# Voltage undershoot and doubled charge in a capacitively quenched avalanche

Without series or space-charge resistance, an avalanche that discharges an isolated capacitance carries its largest current at the moment when the diode bias reaches breakdown. The current then needs further charge to die out, and this drives the bias below breakdown. For a linear growth law, a vanishing seed and no resistance, the excess voltage swings from $+V_{\rm ex}$ to $-V_{\rm ex}$, the charge is $2CV_{\rm ex}$ and the peak current is $bCV_{\rm ex}^2/2$. The derivation below keeps the seed finite until the last step, and then restores a series resistance to find the condition under which it may be dropped.

## Premises and conventions

The breakdown voltage $V_{\rm B}$ is defined as the reverse bias at which the avalanche current neither grows nor decays. The excess voltage $V$ is the reverse bias minus $V_{\rm B}$; it is positive above breakdown and negative below. The avalanche current $I$ is counted positive when it lowers the reverse bias. The premises are as follows.

1. **Isolated node.** The diode bias is held on a constant capacitance $C$, which includes the junction capacitance. No recharge current flows during the pulse, so the avalanche alone changes the stored charge.
2. **Linear growth law.** The current is a continuous, deterministic quantity with growth rate $bV$, where $b>0$ is constant over the whole range of $V$ that the pulse visits, on both sides of breakdown.
3. **No resistance.** The voltage that governs the growth is the full voltage on the capacitance. Series resistance and space-charge resistance are set to zero; a later section restores them.
4. **One seed.** At $t=0$ the excess voltage is $V_{\rm ex}>0$ and the current is $I_0>0$. No carriers are injected afterwards.

Premises 1 to 3 give the two equations of motion

$$
C\frac{dV}{dt}=-I, \tag{1}
$$

$$
\frac{dI}{dt}=bVI. \tag{2}
$$

Their right-hand sides are polynomials in $V$ and $I$, so the initial values in premise 4 determine one solution.

## The orbit in the plane of voltage and current

Equation (2) integrates formally to

$$
I(t)=I_0\exp\!\left(b\int_0^t V(t')\,dt'\right). \tag{3}
$$

The current is therefore positive at every finite time. By equation (1), $V$ then decreases strictly, so $V$ can serve as the independent variable in place of time. Dividing equation (2) by equation (1) removes both the time and the factor $I$:

$$
\frac{dI}{dV}=\frac{bVI}{-I/C}=-bCV. \tag{4}
$$

Integration from the starting point $(V_{\rm ex},I_0)$ gives

$$
I=I_0+\frac{bC}{2}\left(V_{\rm ex}^2-V^2\right). \tag{5}
$$

Equivalently, the combination $I+bCV^2/2$ keeps its initial value throughout the pulse. Differentiation confirms this directly:

$$
\frac{d}{dt}\left(I+\frac{bC}{2}V^2\right)=bVI+bCV\left(-\frac{I}{C}\right)=0 .
$$

It is convenient to define the voltage

$$
V_1=\sqrt{V_{\rm ex}^2+\frac{2I_0}{bC}}, \tag{6}
$$

which exceeds $V_{\rm ex}$ for any finite seed. The orbit then takes the compact form

$$
I=\frac{bC}{2}\left(V_1^2-V^2\right). \tag{7}
$$

This is a parabola, symmetric about $V=0$: each current reached above breakdown belongs also to the opposite excess voltage below breakdown.

## Final voltage, peak current and charge

**Final voltage.** Since $I>0$, equation (7) confines $V$ to the interval $-V_1<V<V_1$. The solution is thus bounded and exists for all $t>0$. A decreasing function that is bounded below has a limit, so $V$ tends to some value $V_\infty$, and by equation (7) the current tends to a limit as well. If that limiting current were positive, equation (1) would make $V$ fall without bound, which contradicts the lower bound $-V_1$. Hence the limiting current is zero and $V_\infty^2=V_1^2$. Because $V$ starts at $V_{\rm ex}<V_1$ and decreases, the root $+V_1$ is excluded, and

$$
V_\infty=-V_1 . \tag{8}
$$

**Peak current.** On its way from $V_{\rm ex}$ to $-V_1$ the voltage passes continuously through zero. Equation (7) has its maximum there:

$$
I_{\rm p}=\frac{bC}{2}V_1^2=I_0+\frac{bC}{2}V_{\rm ex}^2 . \tag{9}
$$

The bias thus reaches breakdown when the current is largest. Breakdown marks the end of growth, and not the end of the current.

**Charge.** The charge that has flowed follows from equation (1) without any knowledge of the pulse shape:

$$
Q=\int_0^\infty I\,dt=C\left(V_{\rm ex}-V_\infty\right)=C\left(V_{\rm ex}+V_1\right). \tag{10}
$$

Of this, $CV_{\rm ex}$ flows before the peak and $CV_1$ after it. An estimate that stops the avalanche at breakdown counts the first part and omits the second.

**Vanishing seed.** For $I_0\to0^+$, equation (6) gives $V_1\to V_{\rm ex}$, and the three results become

$$
V_\infty\to-V_{\rm ex},\qquad I_{\rm p}\to I_*=\frac{bC}{2}V_{\rm ex}^2,\qquad Q\to 2CV_{\rm ex}. \tag{11}
$$

The order of the limits matters. The pulse is first followed to its end with a finite seed, and the seed is then reduced. With $I_0=0$ from the start, equation (3) gives $I=0$ at all times and the diode stays at $V_{\rm ex}$.

The growth coefficient $b$ enters the peak current but has dropped out of the final voltage and the charge in equation (11). A larger $b$ delivers the same charge in a shorter and higher pulse, as the time dependence shows.

## Time dependence

Inserting the orbit (7) into equation (1) leaves one separable equation,

$$
\frac{dV}{dt}=-\frac{b}{2}\left(V_1^2-V^2\right). \tag{12}
$$

Let $t_{\rm p}$ be the time at which $V=0$. Since

$$
\int_0^V\frac{dV'}{V_1^2-V'^2}=\frac{1}{V_1}\,\mathrm{artanh}\frac{V}{V_1},
$$

integration from $t_{\rm p}$ to $t$ yields $\mathrm{artanh}(V/V_1)=-bV_1(t-t_{\rm p})/2$, and therefore

$$
V(t)=-V_1\tanh\!\left[\frac{bV_1}{2}(t-t_{\rm p})\right]. \tag{13}
$$

With $1-\tanh^2u=1/\cosh^2u$, equation (7) gives the current pulse

$$
I(t)=\frac{I_{\rm p}}{\cosh^2\!\left[bV_1(t-t_{\rm p})/2\right]} . \tag{14}
$$

**Delay of the peak.** The condition $V(0)=V_{\rm ex}$ reads $V_{\rm ex}=V_1\tanh(bV_1t_{\rm p}/2)$. Writing the inverse hyperbolic tangent as a logarithm gives

$$
t_{\rm p}=\frac{1}{bV_1}\ln\frac{V_1+V_{\rm ex}}{V_1-V_{\rm ex}} . \tag{15}
$$

To find its form for a small seed, multiply numerator and denominator of the argument by $V_1+V_{\rm ex}$ and use $V_1^2-V_{\rm ex}^2=2I_0/(bC)$:

$$
\frac{V_1+V_{\rm ex}}{V_1-V_{\rm ex}}=\frac{bC\,(V_1+V_{\rm ex})^2}{2I_0}.
$$

As $I_0\to0^+$, the factor $(V_1+V_{\rm ex})^2$ tends to $4V_{\rm ex}^2$, and the leading form of the delay is

$$
t_{\rm p}\simeq\frac{1}{bV_{\rm ex}}\ln\frac{4I_*}{I_0}. \tag{16}
$$

The delay grows without bound as the seed vanishes, but logarithmically. In this limit a change of seed shifts the pulse in time and leaves its shape unchanged.

**Width.** The current is half its peak where $\cosh^2u=2$, that is, at $u=\pm\ln(1+\sqrt2)$. Since $u=bV_1(t-t_{\rm p})/2$, the full width at half maximum is

$$
\Delta t=\frac{4\ln(1+\sqrt2)}{bV_1}. \tag{17}
$$

**Symmetry in time.** Equation (14) is even about $t_{\rm p}$ and equation (13) is odd. At $t=2t_{\rm p}$ the excess voltage is therefore $-V_{\rm ex}$, and the current has returned to $I_0$. The charge that flows between $t=0$ and $t=2t_{\rm p}$ equals $2CV_{\rm ex}$ for any seed. What remains to flow is

$$
C(V_1-V_{\rm ex})=\frac{2I_0}{b(V_1+V_{\rm ex})}, \tag{18}
$$

which vanishes with the seed, in agreement with equation (11).

## When the resistance may be dropped

Let a constant resistance $R$ now represent the series and space-charge resistance together. The capacitance still carries the excess voltage $V$, but the growth is governed by $V-RI$. Equation (1) stands, and equation (2) is replaced by

$$
\frac{dI}{dt}=b\,(V-RI)\,I. \tag{19}
$$

The current again stays positive, since its growth rate multiplies $I$ itself. Division by equation (1) gives a linear equation for the orbit:

$$
\frac{dI}{dV}=-bC\,(V-RI). \tag{20}
$$

Set $k=bCR$. A trial solution linear in $V$ gives the particular solution $V/R+1/(kR)$, and the homogeneous solution is proportional to $e^{kV}$. With $I(V_{\rm ex})=I_0$ the orbit is

$$
I=\frac{V}{R}+\frac{1}{kR}-\left(\frac{V_{\rm ex}}{R}+\frac{1}{kR}-I_0\right)e^{k(V-V_{\rm ex})}. \tag{21}
$$

For a small seed the bracket is positive, so $I$ is a concave function of $V$. It equals $I_0>0$ at $V_{\rm ex}$ and tends to $-\infty$ as $V\to-\infty$. It therefore has a single zero $V_{\rm f}$ below $V_{\rm ex}$, and the argument that led to equation (8) shows that the pulse ends there.

Now let $I_0\to0^+$, and define the dimensionless number

$$
a=kV_{\rm ex}=bV_{\rm ex}\,RC, \tag{22}
$$

the product of the initial growth rate and the time constant $RC$. At $V=0$ the limiting orbit has the current $[1-(1+a)e^{-a}]/(kR)$, which is positive because $e^a>1+a$ for $a>0$. Hence the lower zero of the limiting orbit lies at negative $V$. There equation (20) gives the slope $-bCV_{\rm f}>0$, so the zero is simple and depends continuously on the seed.

With $z=1+kV_{\rm f}$, the condition $I=0$ becomes $z=(1+a)e^{z-1-a}$, or

$$
-z\,e^{-z}=-(1+a)\,e^{-(1+a)} .
$$

One solution, $z=1+a$, is the starting point. The other has $z<1$ because $V_{\rm f}<0$, and it is given by the principal branch $W_0$ of the Lambert function, defined by $We^W=x$ with $W_0\ge-1$:

$$
\frac{V_{\rm f}}{V_{\rm ex}}=-\frac{1+W_0\!\left[-(1+a)e^{-(1+a)}\right]}{a}. \tag{23}
$$

**Small $a$.** Integrating equation (20) between the two zeros of the current gives

$$
V_{\rm ex}^2-V_{\rm f}^2=2R\int_{V_{\rm f}}^{V_{\rm ex}}I\,dV . \tag{24}
$$

The right-hand side is positive, so resistance makes the undershoot smaller than $V_{\rm ex}$. To first order in $R$, the integral may be taken over the orbit without resistance, where it equals $\tfrac{2}{3}bCV_{\rm ex}^3$. This gives $V_{\rm f}^2=V_{\rm ex}^2\left[1-\tfrac43a+O(a^2)\right]$, and hence

$$
V_{\rm f}=-V_{\rm ex}\left[1-\tfrac23a+O(a^2)\right],\qquad
Q=2CV_{\rm ex}\left[1-\tfrac13a+O(a^2)\right]. \tag{25}
$$

The condition for dropping the resistance is thus $a\ll1$: the time constant $RC$ must be short compared with the initial growth time $1/(bV_{\rm ex})$.

**Large $a$.** The argument of $W_0$ in equation (23) tends to zero, and so does $W_0$. Then $V_{\rm f}/V_{\rm ex}\to-1/a\to0$ and $Q\to CV_{\rm ex}$. The single charge $CV_{\rm ex}$ and the doubled charge $2CV_{\rm ex}$ are therefore the two limits of one model.

The plot below shows the charge $Q=C(V_{\rm ex}-V_{\rm f})$ in units of $CV_{\rm ex}$, with $V_{\rm f}$ from equation (23), as a function of $a$ for a vanishing seed. The charge falls smoothly from the doubled to the single value, and at $a=1$ it is still 1.59 $CV_{\rm ex}$.

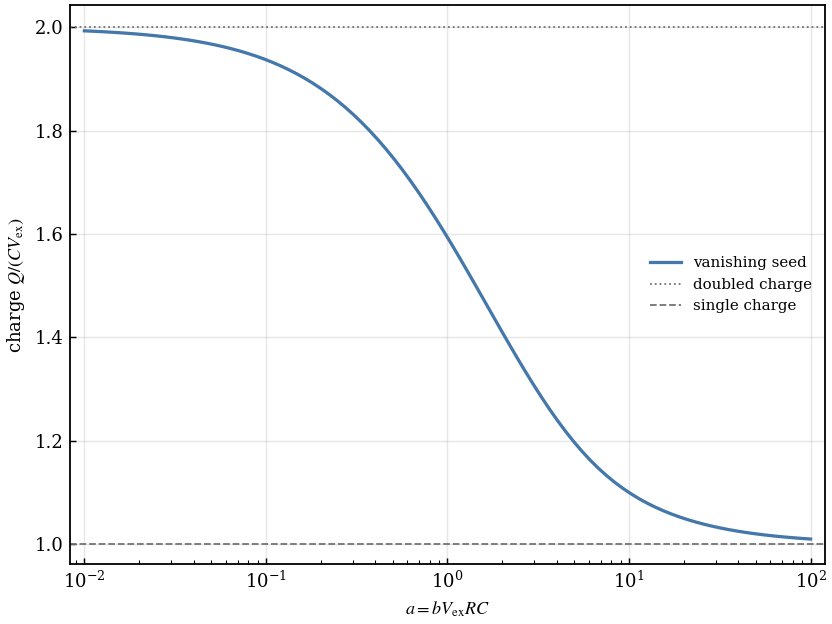

## Numerical illustration

Consider a model pixel of a 3D-stacked silicon single-photon avalanche diode with $C=$ 10 fF and $V_{\rm ex}=$ 2 V. The growth coefficient is assumed to be $b=$ 20 V⁻¹ ns⁻¹ and the seed current is assumed to be $I_0=$ 20 nA. The initial growth rate $bV_{\rm ex}$ is then 40 ns⁻¹. Without resistance, the equations above give the following values.

| Quantity | Equation | Value |
|---|---|---|
| Final excess voltage $-V_1$ | (8) | −2.00005 V |
| Peak current $I_{\rm p}$ | (9) | 0.400 mA |
| Total charge $Q$ | (10) | 40.0 fC |
| Total charge in elementary charges | (10) | 2.50 × 10⁵ |
| Delay of the peak $t_{\rm p}$ | (15) | 282 ps |
| Full width at half maximum $\Delta t$ | (17) | 88.1 ps |

An avalanche that stopped at breakdown would carry $CV_{\rm ex}=$ 20 fC. The finite seed carries the final voltage past $-V_{\rm ex}$ by 0.0500 mV.

The premise of zero resistance can be tested with an assumed resistance $R=$ 100 Ω. Equation (22) gives $a=$ 0.0400, and equation (23), in the limit of a vanishing seed, gives a final excess voltage of −1.95 V. The charge is then 39.5 fC, which is 1.30 % below $2CV_{\rm ex}$. The voltage and charge limits in equation (11) depend on the given $C$ and $V_{\rm ex}$ alone; the peak current, the times and the resistive correction also rest on the assumed parameters and belong to the model pixel.